# How many hours of hold is a linear bake ramp worth?

I am degassing the fused silica window assembly of a wafer-processing vacuum chamber. The controller heats it from 300 K to 600 K at 30 K/h, holds, and cools at the same rate, so each ramp lasts 10 h. I take the gas to leave by bulk diffusion with $D=D_0e^{-E/kT}$.

How much hold time at the peak can I credit for each ramp? How does the credit scale with the rate, the end temperatures and the activation energy, and where does one scaling give way to another?

---

## Answer

A linear ramp of rate $b$ between $T_0$ and the peak $T_m$ is worth a hold at $T_m$ of duration

$$t_{\rm eq}\approx\frac{kT_m^2}{Eb}\left(1-\frac{2kT_m}{E}\right),$$

provided $kT_m/E\ll1$ and the ramp starts cold enough that $(T_0/T_m)^2D(T_0)/D(T_m)\ll 2kT_m/E$. For an assumed activation energy of 0.5 eV, the leading factor is 2.07 h and the full integral gives 1.74 h for each of your ramps.

### Premises and the dose

Model the window as a slab of thickness $L$ holding one mobile species, initially at uniform concentration $c$. The slab has no traps or sources, both faces are kept at $c=0$, and its temperature is uniform. The prefactor $D_0$ and the activation energy per particle $E$ are constants, $k$ is Boltzmann's constant, and $b>0$ is the magnitude of the rate.

Besides $E$, I assume $D_0$ = 1 mm²/s and $L$ = 3 mm. The resulting numbers belong to this model and are not data on fused silica.

Define the dose $S(t)=\int_0^tD\,dt'$, which is an area. With $z$ the depth, dividing the diffusion equation by $D$ gives $\partial c/\partial S=\partial^2c/\partial z^2$. Two temperature schedules with equal dose therefore leave the same concentration profile. The equivalent hold time is the dose of the ramp divided by $D_m=D(T_m)$:

$$t_{\rm eq}=\frac1b\int_{T_0}^{T_m}\exp\left[-\frac Ek\left(\frac1T-\frac1{T_m}\right)\right]dT.\tag{1}$$

Heating and cooling at the same rate give the same integral.

The exponential integrals $\mathrm E_n(x)=\int_1^\infty e^{-xv}v^{-n}dv$ obey $\mathrm E_2'=-\mathrm E_1$ and $\mathrm E_2=e^{-x}-x\mathrm E_1$. Hence $T\,\mathrm E_2(E/kT)$ is an antiderivative of $e^{-E/kT}$, and

$$t_{\rm eq}=\frac{e^{E/kT_m}}{b}\left[T_m\mathrm E_2\!\left(\frac E{kT_m}\right)-T_0\mathrm E_2\!\left(\frac E{kT_0}\right)\right].\tag{2}$$

### Dimensional analysis

Neither $D_0$ nor $L$ appears in (1). The five quantities $t_{\rm eq}$, $b$, $T_0$, $T_m$ and $E/k$ involve two dimensions, time and temperature, so they form three dimensionless groups. The product $bt_{\rm eq}$ must be a function of the three temperatures, which fixes $t_{\rm eq}\propto1/b$ in every regime of (1).

The temperature scale set by $D$ at the peak, and the time the ramp takes to cross it, are

$$\theta=\left(\frac{d\ln D}{dT}\right)^{-1}_{T_m}=\frac{kT_m^2}{E},\qquad t_*=\frac\theta b.$$

With $t_r=(T_m-T_0)/b$ the duration of the ramp, choose the groups

$$\varepsilon=\frac{kT_m}{E},\qquad u=\frac{T_m-T_0}{\theta}=\frac{t_r}{t_*},\qquad G=\frac{t_{\rm eq}}{t_*}.$$

Substituting $T=T_m-\theta s$ in (1), and then $y=s/(1-\varepsilon s)$, gives

$$G=\int_0^u e^{-s/(1-\varepsilon s)}ds=\int_0^Y\frac{e^{-y}}{(1+\varepsilon y)^2}\,dy,\tag{3}$$

where $Y=u/(1-\varepsilon u)=\ln[D_m/D(T_0)]$. Since $\varepsilon u=1-T_0/T_m<1$, a large $u$ requires a small $\varepsilon$.

The first integrand lies below $e^{-s}$, so $G<1-e^{-u}$, which is less than both $1$ and $u$. **The credit is thus smaller than both $t_*$ and $t_r$.**

For your schedule the model has $\theta$ = 62.0 K, $\varepsilon$ = 0.103, $u$ = 4.84 and $Y$ = 9.67.

### Cold start and small $\varepsilon$

Let $G_\infty(\varepsilon)$ be the second integral in (3) with $Y\to\infty$, which means $T_0\to0$. Expand $(1+\varepsilon y)^{-2}=\sum_n(-1)^n(n+1)(\varepsilon y)^n$ and use $\int_0^\infty y^ne^{-y}dy=n!$ to obtain

$$G_\infty\sim\sum_{n\ge0}(-1)^n(n+1)!\,\varepsilon^n=1-2\varepsilon+6\varepsilon^2-\dots\tag{4}$$

The first two terms give the formula at the top. The correction is negative because $d\ln D/dT=E/kT^2$ grows on going down from the peak, so $D$ falls faster than $e^{-s}$.

Successive terms have a ratio of magnitude $(n+2)\varepsilon$. They shrink until $n\approx1/\varepsilon-2$ and then grow, so the series is asymptotic and diverges. The Taylor remainder of $(1+\varepsilon y)^{-2}$ has the sign of the first omitted term for every $y>0$, so consecutive partial sums bracket the integral:

$$1-2\varepsilon<G_\infty<1-2\varepsilon+6\varepsilon^2.$$

Integration by parts gives a second form, $G_\infty=\int_0^\infty ye^{-y}(1+\varepsilon y)^{-1}dy$. The weight $ye^{-y}$ is normalised and has mean 2, and $(1+\varepsilon y)^{-1}$ is convex. Jensen's inequality then gives the tighter lower bound

$$G_\infty>\frac1{1+2\varepsilon},$$

which falls short by $2\varepsilon^2$ at leading order. For your ramp these estimates compare with (2) as follows.

| Estimate | Hours | Deviation from (2), % |
|---|---|---|
| $t_*$ | 2.07 | 19.1 |
| $t_*(1-2\varepsilon)$ | 1.64 | -5.5 |
| $t_*(1-2\varepsilon+6\varepsilon^2)$ | 1.77 | 2.1 |
| $t_*/(1+2\varepsilon)$ | 1.71 | -1.3 |
| Equation (2) | 1.74 | 0 |

### Starting temperature: short and long ramps

**Short ramp.** For $u\to0$ at fixed $\varepsilon$, the first integrand in (3) is $1-s+(\tfrac12-\varepsilon)s^2+\dots$, so

$$t_{\rm eq}=t_r\left[1-\frac u2+\frac{1-2\varepsilon}{6}u^2+\dots\right].$$

At leading order the whole ramp counts as hold time, whatever the value of $E$.

**Long ramp.** The part of $G_\infty$ beyond $y=Y$ is missing from $G$. Shifting $y$ by $Y$ in that part and using $1+\varepsilon Y=T_m/T_0$ gives

$$G=G_\infty(\varepsilon)-\left(\frac{T_0}{T_m}\right)^2e^{-Y}\,G_\infty\!\left(\frac{kT_0}{E}\right).\tag{5}$$

Because $G_\infty<1$, the start lowers $G$ by less than $(T_0/T_m)^2e^{-Y}$, which here is 1.6 × 10⁻⁵.

**Crossover.** Expanding the first integrand to first order in $\varepsilon$ at fixed $u$ gives $e^{-s}(1-\varepsilon s^2)$, and so

$$G=1-e^{-u}-\varepsilon\left[2-(u^2+2u+2)e^{-u}\right]+O(\varepsilon^2).$$

This joins the two regimes. The asymptotes $t_r$ and $t_*$ cross at $u=1$, which is a start at 538 K.

A second crossover lies where the two corrections are equal, $(T_0/T_m)^2e^{-Y}=2\varepsilon$. Its root is a start at 528 K. For colder starts, including yours, $-2\varepsilon$ is the larger correction.

### Activation energy

**Large $E$.** At fixed end temperatures $Y=(T_m/T_0-1)/\varepsilon$, so the start term in (5) vanishes faster than any power of $\varepsilon$. The series (4) then describes $G$ itself, and $t_{\rm eq}\propto1/E$ at leading order.

**Small $E$.** For $Y\ll1$, expand the exponential in (1) and integrate term by term:

$$t_{\rm eq}\approx t_r\left[1-\frac1\varepsilon\left(\frac{T_m\ln(T_m/T_0)}{T_m-T_0}-1\right)\right].\tag{6}$$

The logarithm diverges as $T_0\to0$, where the condition $Y\ll1$ fails. Taking $T_0\to0$ first in (2), and using $\mathrm E_1(x)\approx-\gamma-\ln x$ for small $x$ with $\gamma$ Euler's constant, gives instead $t_{\rm eq}\approx t_r[1-(\ln\varepsilon-\gamma)/\varepsilon]$ for $\varepsilon\gg1$.

**Crossover.** The plateau $t_r$ meets the $1/E$ law at $u=1$, that is, at $E_c=kT_m^2/(T_m-T_0)$ = 0.103 eV. The table follows your schedule through this crossover for several assumed energies.

| $E$, eV | $\varepsilon$ | $u$ | $t_*$, h | $t_*(1-2\varepsilon)$, h | $t_{\rm eq}$ from (2), h |
|---|---|---|---|---|---|
| 0.02 | 2.59 | 0.193 | 51.7 | −216 | 8.66 |
| 0.10 | 0.517 | 0.967 | 10.3 | −0.352 | 5.40 |
| 0.25 | 0.207 | 2.42 | 4.14 | 2.43 | 3.03 |
| 0.50 | 0.103 | 4.84 | 2.07 | 1.64 | 1.74 |
| 1.00 | 0.0517 | 9.67 | 1.03 | 0.927 | 0.941 |

In the first two rows $t_*$ exceeds the duration of the ramp, and the two-term estimate is negative because $\varepsilon>1/2$. For the first row, the small-$E$ form (6) gives 8.51 h.

The credit bends from the plateau $t_r$ at small $E$ to the $1/E$ law $t_*$ at large $E$, and it stays below both. The bend is broad, and at $E_c$, where the two asymptotes cross at 10 h, the ramp is worth only 5.3 h. The plot shows (2) against $E$ on logarithmic axes, with your ramp from 300 K to 600 K at 30 K/h held fixed.

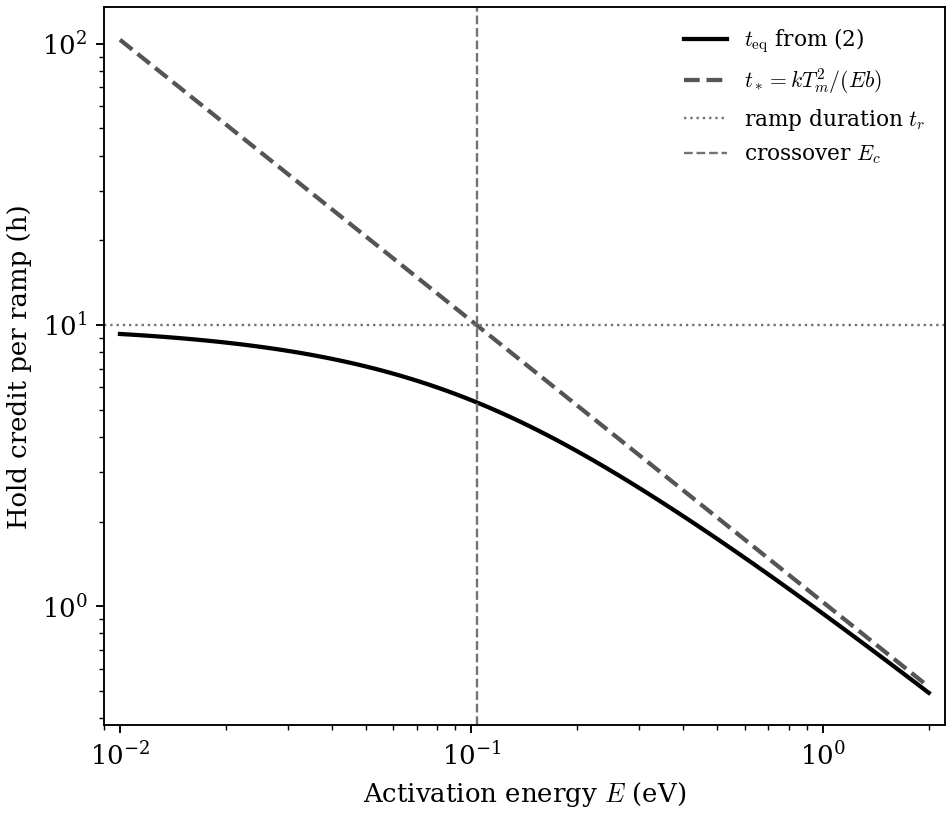

### Peak temperature

At fixed $T_0$ and $E$, the condition $u>1$ reads $kT_m^2<E(T_m-T_0)$. For $E>4kT_0$ it holds between the two crossovers

$$T_\pm=\frac E{2k}\left(1\pm\sqrt{1-\frac{4kT_0}{E}}\right).$$

The model has $T_-$ = 317 K and a formal upper root $T_+$ = 5480 K. Just above $T_0$ the ramp is short, and the credit grows as $T_m-T_0$. Where $\varepsilon\ll1$ and $(T_0/T_m)^2e^{-Y}\ll2\varepsilon$, equations (4) and (5) give a credit that grows as $T_m^2$, with the relative correction $-2kT_m/E$. For $T_m\gg E/k$ the integrand of (1) is close to 1 over most of the ramp, and $t_{\rm eq}/t_r\to1$.

The dose of one ramp, $S=D_mt_{\rm eq}=b^{-1}\int_{T_0}^{T_m}D\,dT$, has $dS/dT_m=D_m/b$. Therefore

$$\frac{d\ln S}{dT_m}=\frac1{bt_{\rm eq}}=\frac1{\theta G}.$$

At your peak, the ramp's dose grows locally by a factor $e$ per 52.1 K.

### Ramp rate

The thickness enters when the dose is converted into gas removed. The uniform initial profile expands in the modes $\sin(m\pi z/L)$ with odd $m$, and each decays as $e^{-m^2\pi^2S/L^2}$. The fraction remaining is

$$f=\frac8{\pi^2}\sum_{m\ \rm odd}\frac{e^{-m^2N}}{m^2},\qquad N=\frac{\pi^2S}{L^2}.\tag{7}$$

Define $\tau=L^2/(\pi^2D_m)$, which is 4.01 h in the model. One ramp then has $N=t_{\rm eq}/\tau=b_c/b$, where $b_c=\theta G/\tau$ is independent of $b$.

**Slow ramp, $b\ll b_c$.** The first two modes give

$$f\approx\frac8{\pi^2}e^{-N}\left(1+\frac19e^{-8N}\right),\tag{8}$$

so the remainder falls exponentially in $1/b$.

**Fast ramp, $b\gg b_c$.** Differentiating (7) and applying Poisson summation gives

$$-\frac{df}{dN}=\frac{2}{\pi^{3/2}\sqrt N}\left[1+2\sum_{j\ge1}(-1)^je^{-\pi^2j^2/(4N)}\right].$$

Integrate from $N=0$, treating the $j=1$ term by parts:

$$1-f\approx\frac{4\sqrt N}{\pi^{3/2}}\left[1-\frac{4N}{\pi^2}e^{-\pi^2/(4N)}\right].$$

The fraction removed scales as $b^{-1/2}$, with an exponentially small correction.

**Crossover.** The condition $N=1$ gives $b_c$ = 13.0 K/h, and this rate scales as $L^{-2}$. Your ramp is on the fast side, with $N$ = 0.433. By (7) the heating ramp removes 47.23 % of the gas, and the bare square-root law gives 47.25 %. At your rate, one ramp would reach $N=1$ with a peak of 647 K.

**Limit set by uniform temperature.** To test that premise, take the window to be a disc of assumed radius $a$ = 25 mm and assumed thermal diffusivity $\kappa$ = 0.8 mm²/s. Its faces are thermally insulated and its rim follows the ramp. At distance $r$ from the axis, the heat equation has the solution

$$T=T_0+bt-\frac{b(a^2-r^2)}{4\kappa}.$$

By the maximum principle, the centre of a disc that starts uniformly at $T_0$ lags by at most $\delta T=ba^2/(4\kappa)$. At the end of the ramp, this lag lowers $D$ by the fraction $\delta T/\theta=b/b_T$ to first order, where $b_T=4\kappa\theta/a^2$. The premise therefore requires $b\ll b_T$. The model has $b_T$ = 1140 K/h, and at your rate $\delta T$ = 1.6 K and $\delta T/\theta$ = 2.6 %.

### Hold time

Doses add, so two ramps and a hold of length $t_h$ give

$$N=\frac{t_h+2t_{\rm eq}}{\tau}.$$

The crossover is at $t_h=2t_{\rm eq}$ = 3.47 h. For shorter holds the ramps supply most of the dose, and the hold is a relative correction $t_h/(2t_{\rm eq})$. For longer holds the roles are reversed.

Take a target of $f$ = 0.001. The leading term of (8) requires an equivalent time $\tau\ln[8/(\pi^2f)]$ = 26.9 h. The two ramps supply 13 % of it, which leaves **a hold of 23.4 h**.

An excess credit $\Delta t$ per ramp shortens the hold by $2\Delta t$ and multiplies the remaining gas by $e^{2\Delta t/\tau}$, as long as the first mode dominates. Crediting $t_*$ in place of $t_{\rm eq}$ thus leaves 1.18 times the target amount, and crediting the whole ramp duration $t_r$ leaves 61 times the target amount.